Stripe period and stripe width on Cu(110)-(2×1)O

STUDENT: You claim that oxygen-covered stripes on Cu(110) choose their own period. If boundaries cost energy, why don't all the stripes merge into one?

LECTURER: Because boundaries also let the crystal relax. Take straight stripes along [0 0 1], repeating along x = [1 −1 0] with period D. They cover an area fraction θ, with 0 < θ < 1, so each has width L = θD. The result to prove is

D = κ/sin(πθ), L = κθ/sin(πθ), κ = πa exp(1 + η/C), C = Λ(Δτ)²/(2π).

Here η is the mean energy per length of a boundary before elastic relaxation, Δτ is the difference in surface stress τ_xx between stripe and bare surface, a is the boundary's core width, and Λ is the tangential compliance of the crystal surface.

STUDENT: Copper is anisotropic. Which compliance?

LECTURER: Let z point into the crystal along the surface normal. With no strain along the stripes, rotating the cubic stiffnesses by 45° about [0 0 1] gives

A = (C11 + C12)/2 + C44 for stretching along x or z,
B = (C11 + C12)/2 − C44 for their coupling,
G = (C11 − C12)/2 for xz shear.

Inverting this stiffness gives ε_xx = Pσ_xx − [B/(A² − B²)]σ_zz, with P = A/(A² − B²). Define also M = 1/G − 2B/(A² − B²). Both routes must deliver Λ from P and M.

ROUTE 1: LINE FORCES IN REAL SPACE

STUDENT: Where do forces come from, if surface stress is just a property of each region?

LECTURER: From its jumps. The force per area on the crystal is dτ/dx, so a stripe's two edges carry opposite line forces ±Δτ.

For one line force f along +x, use polar coordinates r, φ, with φ measured from +x into the solid. Try a purely radial stress proportional to 1/r, which satisfies equilibrium and leaves the surface free of traction away from the line. All strains then vary as 1/r. Write ε_r = h(φ)/r. Compatibility requires

∂²ε_r/∂φ² − r ∂ε_r/∂r + ∂(r² ∂ε_φ/∂r)/∂r − ∂²(rγ)/∂r∂φ = 0,

where γ is the shear strain. The last two terms vanish, leaving h″ + h = 0. The mirror symmetry of the crystal and the absence of a normal force select h = −N cos φ.

The compliance along direction φ is

S(φ) = P(cos⁴φ + sin⁴φ) + M cos²φ sin²φ,

so σ_r = −N cos φ/(rS). Force balance on a half disc gives f = N ∫₀^π cos²φ/S dφ = Nπ/√[P(2P + M)]. On the surface the strain is −N/x, hence

u(x) = −(Λ/π) f ln|x|, Λ = √[P(2P + M)],

up to a rigid shift.

STUDENT: That diverges at the line itself.

LECTURER: So spread each force over a Lorentzian of half-width a/2. The separation of two points drawn from the same profile is then Lorentzian with half-width a, and the mean of ln|x| over it is ln a. Between different boundaries I keep ln|x|, taking their separations much larger than a.

Elastic relaxation lowers the energy by half the work, −½fu. One boundary sees like forces at nD (n ≠ 0) and opposite forces at L + nD. Adding n and −n in pairs, its share of the elastic energy is

C[ln a − ln L − Σ_{n≥1} ln(1 − θ²/n²)].

Euler's product sin(πθ) = πθ ∏(1 − θ²/n²) turns this into −C ln[D sin(πθ)/(πa)]. With two boundaries per period, the energy per area that depends on D is

W = (2/D){η − C ln[D sin(πθ)/(πa)]}.

STUDENT: And you minimise over D with θ held fixed?

LECTURER: Yes, because the amount of reconstructed surface is fixed. Setting dW/dD = 0 gives

ln[D sin(πθ)/(πa)] = 1 + η/C,

which is D = κ/sin(πθ). As a function of 1/D, W has the positive second derivative 2CD, so this is a minimum.

ROUTE 2: HARMONICS OF THE STRESS PATTERN

STUDENT: I'm suspicious of logarithms and image sums. Can you do it without them?

LECTURER: Start again with the whole stress pattern, and no line force. Centre a stripe at x = 0. The nth harmonic of the surface stress, with k = 2πn/D, has amplitude

τ_n = 2Δτ sin(nπθ)/(nπ),

multiplied by exp(−ka/2) for the Lorentzian core.

To find the response, use an Airy stress function ψ, with σ_xx = ∂²ψ/∂z², σ_zz = ∂²ψ/∂x² and σ_xz = −∂²ψ/∂x∂z. Compatibility for ψ ∝ exp(−kβz) sin(kx) gives

Pβ⁴ − Mβ² + P = 0.

The compiled values used below give M > 2P, so the decaying solutions have real β = b and β = 1/b. Zero normal traction at z = 0 requires

ψ ∝ [exp(−kbz) − exp(−kz/b)] sin(kx).

The applied tangential traction is q = −σ_xz at z = 0. Integrating ε_xx = Pσ_xx there gives u = P(b + 1/b)q/k. Since b² + 1/b² = M/P, the factor P(b + 1/b) equals √[P(2P + M)]. This is Λ again, now without a line force.

STUDENT: Fine. Where does the energy come from?

LECTURER: Each harmonic has traction amplitude kτ_n exp(−ka/2), and averaging −½qu over x gives −¼Λkτ_n² exp(−ka). With ε = 2πa/D, the total is

W = (2/D){η − C Σ_{n≥1} [1 − cos(2πnθ)] exp(−nε)/n}.

Now differentiate with respect to 1/D before summing:

η/C = Σ [1 − cos(2πnθ)] exp(−nε)/n − ε Σ [1 − cos(2πnθ)] exp(−nε).

As ε → 0 at fixed θ, the first sum approaches ln[2 sin(πθ)/ε]. The second term, with its factor ε, approaches 1. Hence

η/C = ln[D sin(πθ)/(πa)] − 1,

and again D = κ/sin(πθ). In this limit dW/d(1/D) increases with 1/D, so the point is a minimum.

READING THE RESULT

STUDENT: Here's my real objection. The two edges of a stripe repel each other. At low coverage there's plenty of room, so why don't the stripes widen without limit?

LECTURER: Widening one stripe takes reconstructed area from another. For isolated stripes, minimise the energy per covered area, (2/L)[η − C ln(L/a)]. This gives L = a exp(1 + η/C) = κ/π, the same as the limit of κθ/sin(πθ) for θ → 0. The period, meanwhile, grows as κ/(πθ).

STUDENT: And at high coverage?

LECTURER: Replacing θ by 1 − θ leaves D unchanged, so the period is smallest at θ = 1/2, where D = κ. The stripe width keeps rising with θ, while the bare gap shrinks towards κ/π.

STUDENT: But you invented a. Change it and κ changes.

LECTURER: Not if the same physical boundary is described. Replacing a by ca, with c > 0, requires η to become η − C ln c to keep W the same. The two changes cancel in κ.

STUDENT: Then give me numbers.

LECTURER: The room-temperature values for copper compiled by D. N. Blaschke are C11 = 168.3 GPa, C12 = 121.2 GPa and C44 = 75.7 GPa. They give 1/Λ = 63.5 GPa. For a model boundary I assume Δτ = 1 N/m, η = 30 meV/nm and a = 0.3 nm. Then C = 15.7 meV/nm, κ = 17.4 nm and the low-coverage width is κ/π = 5.54 nm. The model predicts:

θ = 1/10: D = 56.4 nm, L = 5.64 nm
θ = 1/4: D = 24.6 nm, L = 6.16 nm
θ = 1/2: D = 17.4 nm, L = 8.71 nm
θ = 3/4: D = 24.6 nm, L = 18.5 nm

The plot below shows the period D, the stripe width L and the bare gap D − L against θ for this model boundary, with Δτ = 1 N/m, η = 30 meV/nm and a = 0.3 nm held fixed. The period is smallest at θ = 1/2, where stripe and gap are equally wide. Towards low coverage the stripe width levels off at κ/π, and towards high coverage the gap does the same.

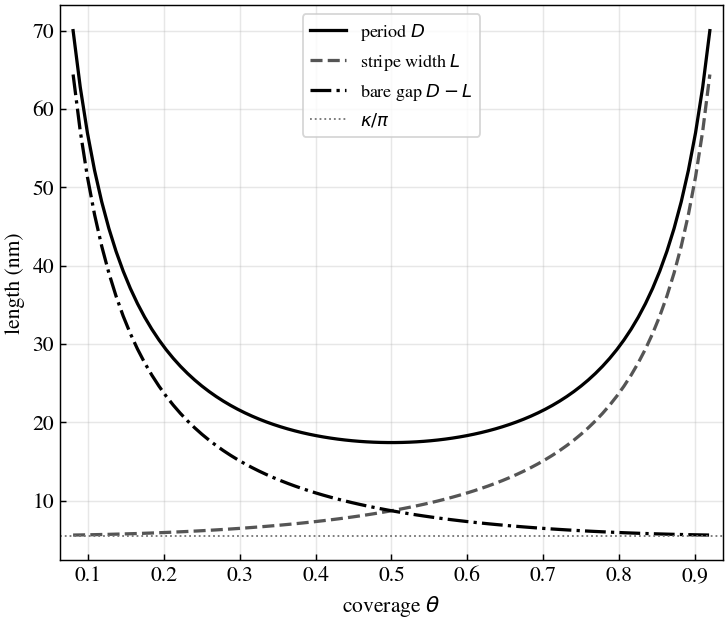

STUDENT: How much do those hang on your assumed stress?

LECTURER: Exponentially, since η/C = 2πη/[Λ(Δτ)²]. Lower the assumed Δτ to 0.8 N/m, with η and a unchanged, and κ rises to 51.2 nm.

WHAT EACH ROUTE ASSUMES

STUDENT: If both routes share a hidden assumption, their agreement won't expose it.

LECTURER: Right, so here are the shared ones. The stripes are straight and periodic, and θ is fixed. The crystal is a linear elastic half-space, with no strain along the stripes and no imposed uniform strain. Δτ does not depend on strain, and η does not depend on D or θ. The core is narrow: a ≪ κ/π.

Route 1 further assumes that line-force fields superpose, that different boundaries interact as sharp lines, and that the array is summed symmetrically. It needs stripes and gaps both much wider than a.

Route 2 assumes that the stress pattern can be resolved into harmonics that respond independently, with the Lorentzian core damping the short wavelengths. It takes ε → 0 at fixed θ.

STUDENT: Does the narrow-core condition fail when θ becomes small?

LECTURER: Not at the equilibrium period. There D sin(πθ)/π = κ/π at every θ, and L and D − L are both at least κ/π. So the single condition a ≪ κ/π covers the whole range 0 < θ < 1.